Direct-gap composition of GeSn with bowing and residual strain

1. Premises and conventions

The layer is Ge₁₋ₓSnₓ grown on a Ge (001) buffer; x is the atomic fraction of Sn. Axes 1, 2, 3 lie along [100], [010], [001], with 3 the growth direction. Strain and stress are positive in tension. The in-plane strain is e, measured from the unstrained alloy of the same composition. The temperature is fixed.

P1. The alloy is treated as a uniform crystal of diamond symmetry. Its conduction band has one minimum at Γ and four equivalent minima at L, each without orbital degeneracy.

P2. At the compositions where a gap is called direct or indirect, the valence-band top is at Γ and lies below both kinds of minima, and all other conduction minima lie higher than these.

P3. In the unstrained alloy each of the two gaps is a linear interpolation in x plus a bowing term with a constant coefficient.

P4. The strain is uniform and elasticity is linear. The interface imposes a square in-plane lattice, and the top surface is free of traction.

P5. Band edges shift linearly with strain. The deformation potentials and the ratio C₁₂/C₁₁ of the elastic constants do not depend on x or e.

P6. The unstrained lattice parameter is linear in x (Vegard's law) and increases with x. The buffer is unstrained Ge. The degree of misfit relaxation R is a prescribed number, the same for all x.

P7. Signs: without strain, Γ lies above L at x = 0 and below L at x = 1. The Γ gap bows more than the L gap. Dilation lowers Γ relative to L.

Sections 2 to 6 treat e as prescribed and do not use P6. Sections 7 to 10 use P6 to tie e to x. The results hold under these premises.

2. Strain tensor of the layer

By P4 the interface fixes

ε₁₁ = ε₂₂ = e,  ε₁₂ = 0.

The stress is uniform because the strain is. The free-surface conditions σ₁₃ = σ₂₃ = σ₃₃ = 0 therefore hold throughout the layer. Hooke's law for a cubic crystal gives

σ₁₃ = 2C₄₄ε₁₃,  σ₂₃ = 2C₄₄ε₂₃,
σ₃₃ = C₁₁ε₃₃ + C₁₂(ε₁₁ + ε₂₂).

The first two relations give ε₁₃ = ε₂₃ = 0, so the strain tensor is diagonal in the cubic axes. The third gives

ε₃₃ = −2(C₁₂/C₁₁)e.  (1)

The relative change of volume is the trace:

Tr ε = 2e + ε₃₃ = κe,  κ = 2(1 − C₁₂/C₁₁).  (2)

Elastic stability of a cubic crystal requires C₁₁ > |C₁₂|, so κ > 0. In-plane compression thus reduces the volume, although for C₁₂ > 0 the layer expands along the growth direction.

3. Shifts of the conduction valleys

By P1 and P5 the shift of one valley is a linear function of the strain,

δE = Σ Ξ_ij ε_ij  (sum over i and j),

with a symmetric tensor Ξ. This tensor must be invariant under the symmetry operations that leave the valley in place.

Γ valley. The symmetry is the full cubic group. An invariant symmetric tensor is then a multiple of the unit tensor, and

δE_Γ = a_Γ Tr ε.  (3)

L valley. The valley lies on a threefold axis with unit vector n. An invariant symmetric tensor has one value along n and another in the plane normal to n. Hence

δE_L = Ξ_d Tr ε + Ξ_u n·ε·n,

where Ξ_d and Ξ_u are the dilatation and uniaxial deformation potentials. The four axes are

n = (1, 1, 1)/√3, (−1, 1, 1)/√3, (1, −1, 1)/√3, (1, 1, −1)/√3.

For a diagonal strain tensor, n·ε·n = n₁²ε₁₁ + n₂²ε₂₂ + n₃²ε₃₃. Each squared component is 1/3 for each of the four axes, so n·ε·n = (Tr ε)/3 and

δE_L = a_L Tr ε,  a_L = Ξ_d + Ξ_u/3.  (4)

Biaxial strain on (001) therefore moves the four L valleys together. One energy E_L describes them all, and the trace (2) is the single strain quantity that enters either conduction edge.

4. Separation of the valleys

Let E_Γ and E_L be the two conduction minima and E_v the valence-band top. The gaps are E_Γ − E_v and E_L − E_v. Their difference is

Δ = E_Γ − E_L.

E_v cancels, whatever shift or splitting the strain produces in the valence band. By P2 the gap is indirect for Δ > 0 and direct for Δ < 0. The crossing is Δ = 0.

By P3 the unstrained gaps are

E_gΓ(x) = (1 − x)E_gΓ(0) + xE_gΓ(1) − b_Γ x(1 − x),
E_gL(x) = (1 − x)E_gL(0) + xE_gL(1) − b_L x(1 − x).

With this sign convention a positive bowing coefficient pulls a gap below the straight line. Subtract the second line from the first:

D(x) = (1 − x)D_Ge + xD_Sn − Bx(1 − x).  (5)

Here D_Ge = E_gΓ(0) − E_gL(0), D_Sn = E_gΓ(1) − E_gL(1) and B = b_Γ − b_L. Collect powers of x:

D(x) = Bx² − Mx + D_Ge,  M = D_Ge − D_Sn + B.  (6)

A prime denotes d/dx, so D′(x) = 2Bx − M.

Now add the difference of the shifts (3) and (4), with the trace from (2):

Δ(x, e) = D(x) + Ke,  K = 2(1 − C₁₂/C₁₁)(a_Γ − a_L).  (7)

In these symbols P7 reads

D_Ge > 0,  D_Sn < 0,  B > 0,  a_Γ − a_L < 0.

It follows that M > 0 and K < 0. Tension lowers Δ and compression raises it. The crossing condition is

D(x) + 2(1 − C₁₂/C₁₁)(a_Γ − a_L)e = 0.  (8)

5. Crossing at a prescribed strain

With (6), condition (8) is the quadratic

Bx² − Mx + (D_Ge + Ke) = 0.

Its roots are (M ± √Q)/(2B), where

Q = M² − 4B(D_Ge + Ke).

To choose between them, look at the ends of the composition range:

Δ(0, e) = D_Ge + Ke,  Δ(1, e) = D_Sn + Ke.

Since K < 0, the first is positive and the second negative when

e_Sn < e < e_Ge,  e_Sn = −D_Sn/K,  e_Ge = −D_Ge/K.  (9)

This window contains e = 0, because e_Sn < 0 < e_Ge. Inside it, Δ changes sign between x = 0 and x = 1, so one root lies there. Because B > 0, the polynomial turns positive again at large x, so the other root exceeds 1 and is no composition. Two distinct real roots imply Q > 0. The physical root is the smaller one:

x*(e) = (M − √Q)/(2B) = 2(D_Ge + Ke)/(M + √Q).  (10)

The second form follows on multiplying numerator and denominator by M + √Q and using M² − Q = 4B(D_Ge + Ke). Γ lies above L for x < x* and below L for x* < x ≤ 1.

Three special cases follow from (10).

Unstrained alloy, e = 0:

x₀ = 2D_Ge/[M + √(M² − 4BD_Ge)].  (11)

Vanishing bowing, B → 0: both M and √Q tend to D_Ge − D_Sn, and x* → (D_Ge + Ke)/(D_Ge − D_Sn), the zero of the straight line.

Tension approaching e_Ge: the numerator vanishes and x* → 0. Thus e_Ge is the strain at which the valleys cross in Ge without Sn.

6. Shift of the crossing with strain

The identity D(x*) + Ke = 0 holds for each e in the window. By P5, K is constant. Differentiate with respect to e:

D′(x*) dx*/de + K = 0,

dx*/de = −2(1 − C₁₂/C₁₁)(a_Γ − a_L)/D′(x*).  (12)

The slope of D at the root follows from (10):

D′(x*) = 2Bx* − M = −√Q.

It is negative, so the division in (12) is allowed, and

dx*/de = K/√Q < 0.  (13)

Tension reduces the Sn fraction needed for the crossing; compression increases it.

Differentiate (13) once more, using dQ/de = −4BK:

d²x*/de² = 2BK²/Q^(3/2) > 0.

So x*(e) is convex and lies above its tangent at e = 0. Each further increment of compression costs more Sn than the one before.

7. Residual strain on a Ge buffer

By P6 the unstrained lattice parameter of the alloy is

ℓ(x) = ℓ_Ge(1 + ηx),

where η > 0 is the relative difference between the lattice parameters at x = 1 and x = 0. Let ℓ∥ be the actual in-plane lattice parameter of the layer. Define the degree of relaxation by

R = (ℓ∥ − ℓ_Ge)/(ℓ(x) − ℓ_Ge),  0 ≤ R ≤ 1.

R = 0 is a layer matched to the buffer, and R = 1 a layer free of strain. Solving for the in-plane parameter gives ℓ∥ = ℓ_Ge(1 + Rηx). The strain is measured from ℓ(x), so

e = (ℓ∥ − ℓ(x))/ℓ(x) = −(1 − R)f(x),  f(x) = ηx/(1 + ηx).  (14)

The misfit f is positive for x > 0 and grows with x, since f′ = η/(1 + ηx)². For R < 1 the residual strain is compressive.

Adding Sn now has two opposed effects near the crossing. It lowers D(x), and it increases the compression, which raises Δ. The strain in (8) depends on the unknown composition, so (8) and (14) must be solved together.

8. Crossing at a prescribed relaxation

Insert (14) into (7) and call the result G:

G(x) = D(x) + Px/(1 + ηx),  P = |K|η(1 − R) ≥ 0.  (15)

Multiply G = 0 by the positive factor 1 + ηx and use (6):

ηBx³ + (B − ηM)x² + (ηD_Ge − M + P)x + D_Ge = 0.  (16)

To locate the roots of this cubic, separate the relaxation from the composition. For 0 < x ≤ 1 define

H(x) = −(1 + ηx)D(x)/x = (1 + ηx)(M − Bx − D_Ge/x).  (17)

Then

G(x) = x[P − H(x)]/(1 + ηx).  (18)

Γ lies below L where H(x) > P, and the crossings are the solutions of H(x) = P. The function H does not contain R.

Differentiate (17):

H′(x) = ηM − B − 2ηBx + D_Ge/x²,
H″(x) = −2ηB − 2D_Ge/x³ < 0.

H is therefore strictly concave. It tends to −∞ as x → 0, passes through zero at x₀, and ends at H(1) = −(1 + η)D_Sn > 0. It has a single maximum H_m on the interval, at a point x_m. This point is the zero of H′ if H′(1) < 0, and is x_m = 1 otherwise.

For a concave function the set on which H > P is an interval or is empty. There are three cases.

(a) P < H(1). The interval reaches x = 1. There is a single crossing, and Γ lies below L at all higher compositions.

(b) H(1) ≤ P < H_m. There are two crossings, one on each side of x_m. Γ lies below L between them.

(c) P ≥ H_m. Γ lies below L at no composition.

In cases (a) and (b) define the direct-gap composition x_c as the first crossing met on adding Sn. It is the single root of (16) between 0 and x_m. H rises in that range and P ≥ 0, so

x₀ ≤ x_c < x_m,  H′(x_c) > 0,

with x_c = x₀ for R = 1.

By (15), the condition P < H_m for x_c to exist is a condition on the relaxation:

R > R_c = 1 − H_m/(|K|η).  (19)

In the same way, at a fixed composition x the condition H(x) > P reads

R > R_min(x) = 1 − H(x)/(|K|η).  (20)

It remains to identify x_c with the root chosen in section 5. Differentiate (18) at x_c, where P − H vanishes:

G′(x_c) = −x_c H′(x_c)/(1 + ηx_c) < 0.

Differentiating (15) instead gives

G′(x) = D′(x) + P/(1 + ηx)².  (21)

The last term is not negative, so D′(x_c) < 0. Thus x_c lies on the falling branch of the parabola D. It is the smaller root (10), evaluated at the strain e_c = −(1 − R)f(x_c) that the layer has at that composition.

9. Closed-form bounds on x_c

For a constant p, the smaller root of D(x) + px = 0 is

X(p) = 2D_Ge/[(M − p) + √((M − p)² − 4BD_Ge)].  (22)

This is (11) with M replaced by M − p. Take P > 0 and M − P > 2√(BD_Ge), so that X(P) is real and positive, and suppose X(P) ≤ 1.

Upper bound. Put x_u = X(P), which amounts to replacing f(x) by ηx. Since D(x_u) = −Px_u, equation (15) gives

G(x_u) = −Pηx_u²/(1 + ηx_u) < 0.

G(0) = D_Ge is positive, so the first crossing lies below x_u.

Lower bound. Put p = P/(1 + ηx_u). Since D(x_c) = −Px_c/(1 + ηx_c),

D(x_c) + px_c = Px_c[1/(1 + ηx_u) − 1/(1 + ηx_c)] < 0.

The quadratic D(x) + px is negative between its two roots, so x_c exceeds the smaller of them. Together,

x_l < x_c < x_u,  x_u = X(P),  x_l = X(P/(1 + ηx_u)).  (23)

10. Response to relaxation and to the parameters

Let λ be any parameter in G. Differentiating G(x_c) = 0 gives

dx_c/dλ = −(∂G/∂λ)/G′(x_c),

which is defined because G′(x_c) < 0.

For λ = R, write G = D − K(1 − R)f. Then ∂G/∂R = Kf. Write (21) as

G′(x_c) = D′(x_c)(1 − g),  g = −P/[(1 + ηx_c)²D′(x_c)].

Both G′ and D′ are negative at x_c and P ≥ 0, so 0 ≤ g < 1. With (12),

dx_c/dR = −Kf(x_c)/G′(x_c) = (dx*/de) f(x_c)/(1 − g) < 0.  (24)

The factor f converts a change of R into a change of strain at fixed composition. The factor dx*/de converts that strain into a shift of the crossing. The factor 1/(1 − g) accounts for the change of misfit caused by the shift itself.

For the band parameters use (5) and (7), varying one of D_Ge, B and a_Γ − a_L while the other two, D_Sn and R stay fixed:

dx_c/dD_Ge = −(1 − x_c)/G′(x_c),
dx_c/dB = x_c(1 − x_c)/G′(x_c),
dx_c/d(a_Γ − a_L) = −κe_c/G′(x_c).  (25)

A larger D_Ge raises x_c, and stronger differential bowing lowers it. Under residual compression, a more negative a_Γ − a_L raises it.

11. Numerical illustration: GeSn on Ge with 70 % relaxation

Compiled values for Ge: fundamental gap 0.66 eV (Wing 2021) and direct gap 0.8 eV (Waroquiers 2013), both at room temperature; C₁₁ = 129 GPa and C₁₂ = 48 GPa (Råsander 2015). The model takes the fundamental gap as the L gap and uses the elastic ratio of Ge at all x.

Assumed parameters of the model alloy: D_Sn = −0.5 eV, B = 1.0 eV, a_Γ − a_L = −7 eV and η = 0.15. The compositions and strains below rest on these assumptions and are the model's, not measured properties of GeSn. The given relaxation is R = 0.7.

Coefficients, from (2), (5), (6), (7) and (15):

D_Ge = 0.14 eV,  M = 1.64 eV,
κ = 1.26,  K = −8.79 eV,  P = 0.396 eV.

Without strain, (11) gives x₀ = 9.03 %. The window (9) runs from e_Sn = −5.69 % to e_Ge = 1.59 %.

Existence of the crossing. The maximum of H is H_m = 0.943 eV, at x_m = 40.0 %. By (19) the threshold is R_c = 0.285. In this model a layer matched to the buffer has Γ above L at every composition, whereas the given R exceeds the threshold. Moreover H(1) = 0.575 eV is larger than P, so case (a) applies and the crossing is single.

The threshold (19) can be seen in the valley separation Δ = G(x) of (15), plotted against x for four degrees of relaxation with the other parameters fixed at the values above. For R = 0 the curve stays above zero, and for R = R_c it only touches zero, at x_m = 40.0 %. At the given R = 0.7 it passes into the direct-gap range Δ < 0 at x_c = 12.4 %, to the right of the unstrained crossing at x₀ = 9.03 %.

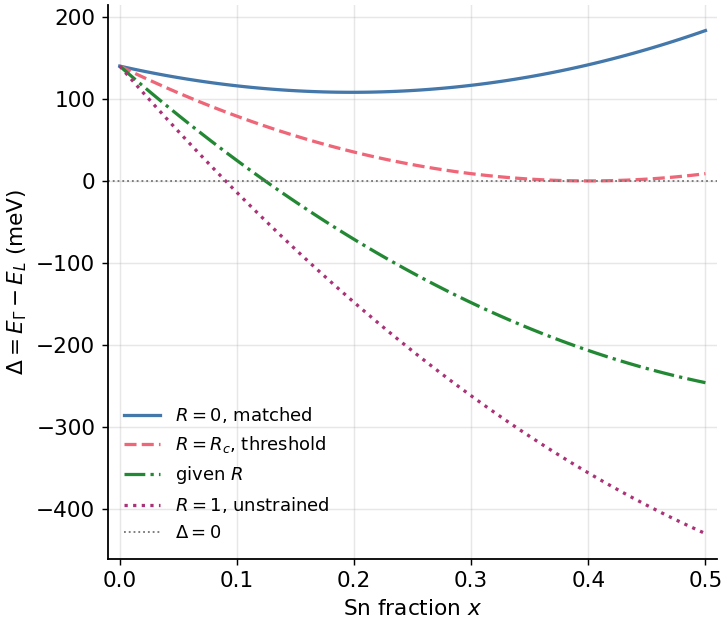

Composition. The conditions of section 9 are met, and (23) gives

12.4164 % < x_c < 12.5073 %.

The root of the cubic (16) is x_c = 12.4 %.

Strain at the crossing. From (14), the misfit is f = 1.83 % and the residual strain is e_c = −0.549 %, inside the window (9). From (1) and (2), ε₃₃ = 0.408 % and Tr ε = −0.689 %. The two terms of (8) are

D(x_c) = −48.2 meV,  Ke_c = 48.2 meV,

and they cancel. Evaluating the strain at x₀ instead of x_c and inserting it in (10) would give 11.5 %, which is too low because it omits the misfit of the added Sn.

Slopes. At the crossing D′ = −1.39 eV and G′ = −1.01 eV. Equation (12) gives

dx*/de = −6.32,

that is, 6.32 percentage points of Sn per percent of added compression, as a local slope. The feedback term is g = 0.274, so 1/(1 − g) = 1.38, and (24) gives

dx_c/dR = −0.159.

From (25), with x_c as a fraction, the slopes with respect to D_Ge, B and a_Γ − a_L are 0.867, −0.108 and −0.00682 per eV.

A layer between the two crossings. Take x = 0.1, which lies between x₀ and x_c. Without strain Δ = −14 meV, and the gap is direct. At the given relaxation Δ = 25.0 meV, and the gap is indirect. By (20) this layer becomes direct for R above 0.892.

Result. At 70 % relaxation the model layer turns direct at an Sn fraction of 12.4 %. The residual compression places this crossing 3.4 percentage points above the unstrained value of 9.03 %.